# Missing weight without a missing orbital

Many of us read a projected density of states this way: if part of a level's weight is missing, the atomic orbitals are too poor, so add more of them. Let's test that where the orbitals can't be at fault. I take one atomic orbital, declare it to be the electronic state, and project it onto itself. The right answer is one.

The setting is a one-dimensional model with ultrasoft-style pseudo-wavefunctions. Their normalization is $\langle\psi|S|\psi\rangle=1$, with $S=1+|\beta\rangle q\langle\beta|$ for a single projector $\beta$ of augmentation charge $q$. "Plain" means that we project with the ordinary overlap and leave $S$ out.

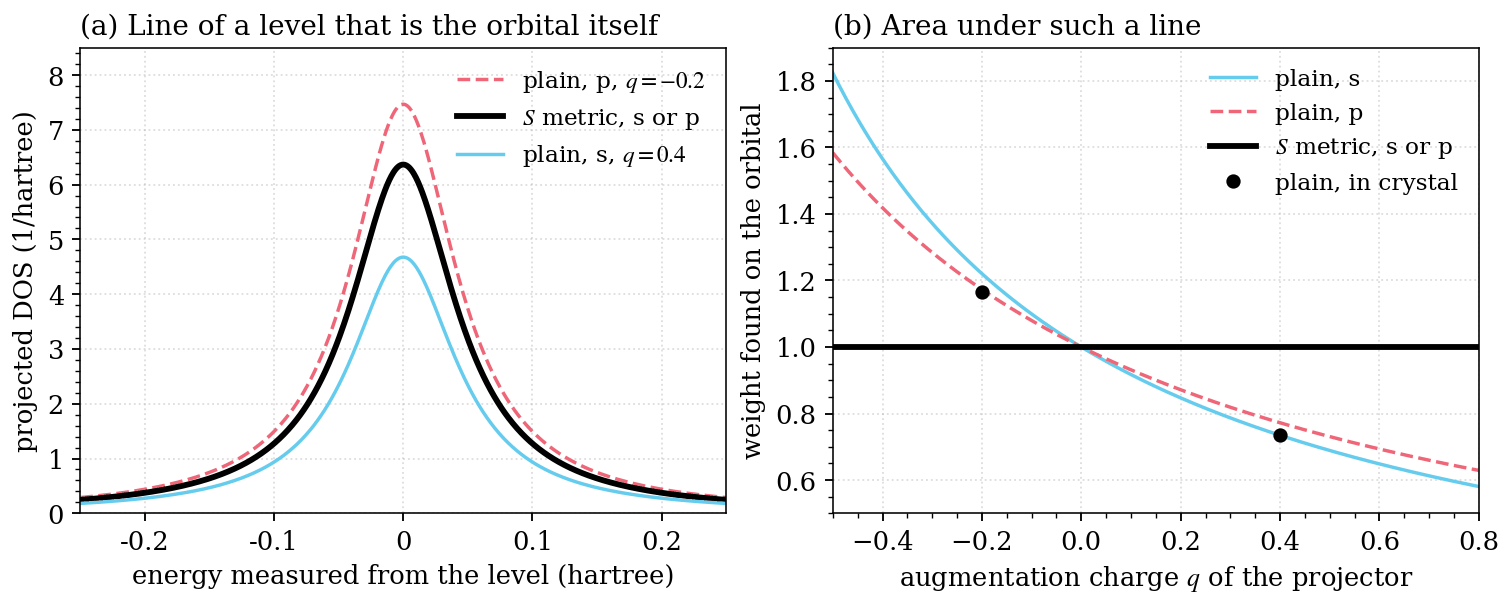

Start on the left, with the black and the light blue peaks. All the lines have the same width, so heights compare as areas do. I read 4.7 against 6.4, a ratio of 0.73. About a quarter of the state has gone, although the state *is* the orbital.

Would more orbitals bring it back? No. The plain overlap can never find more than the plain length $\langle\psi|\psi\rangle$, and this one orbital has already found all of it. The rest of the norm is augmentation charge, which only $S$ counts. A complete basis would leave the blue line exactly where it is.

Now take the same ratio for the dashed peak, and keep your number. Here $q$ is negative, the plain length is greater than one, and we "find" more of the state than there is.

On the right, follow the two plain curves away from $q=0$. At equal $q$, one of them always strays further from the black line. The weight is $1/(1+qb)$, where $b$ is the squared overlap of the normalized orbital with its projector. At the right edge, blue reads 0.58, so $b=(1/0.58-1)/0.8\approx0.9$. Do the same for the dashed curve and you get a smaller $b$: the p orbital matches its projector less well, so the same $q$ does less harm. The dots repeat the test in a crystal, at one $k$ point, and they stay close to these single-site curves.

One last sum, with your ratio from the dashed peak. Mix a state on one site from 40% s and 60% p, as measured with $S$. The plain total is

$$0.4\times0.73+0.6\times(\text{your ratio}).$$

Work it out. It lands within about a percent of one, with both parts wrong: too little s, too much p. So a shortfall doesn't convict the orbitals, and a total of one doesn't clear the projection. Check which overlap was used before you enlarge the basis.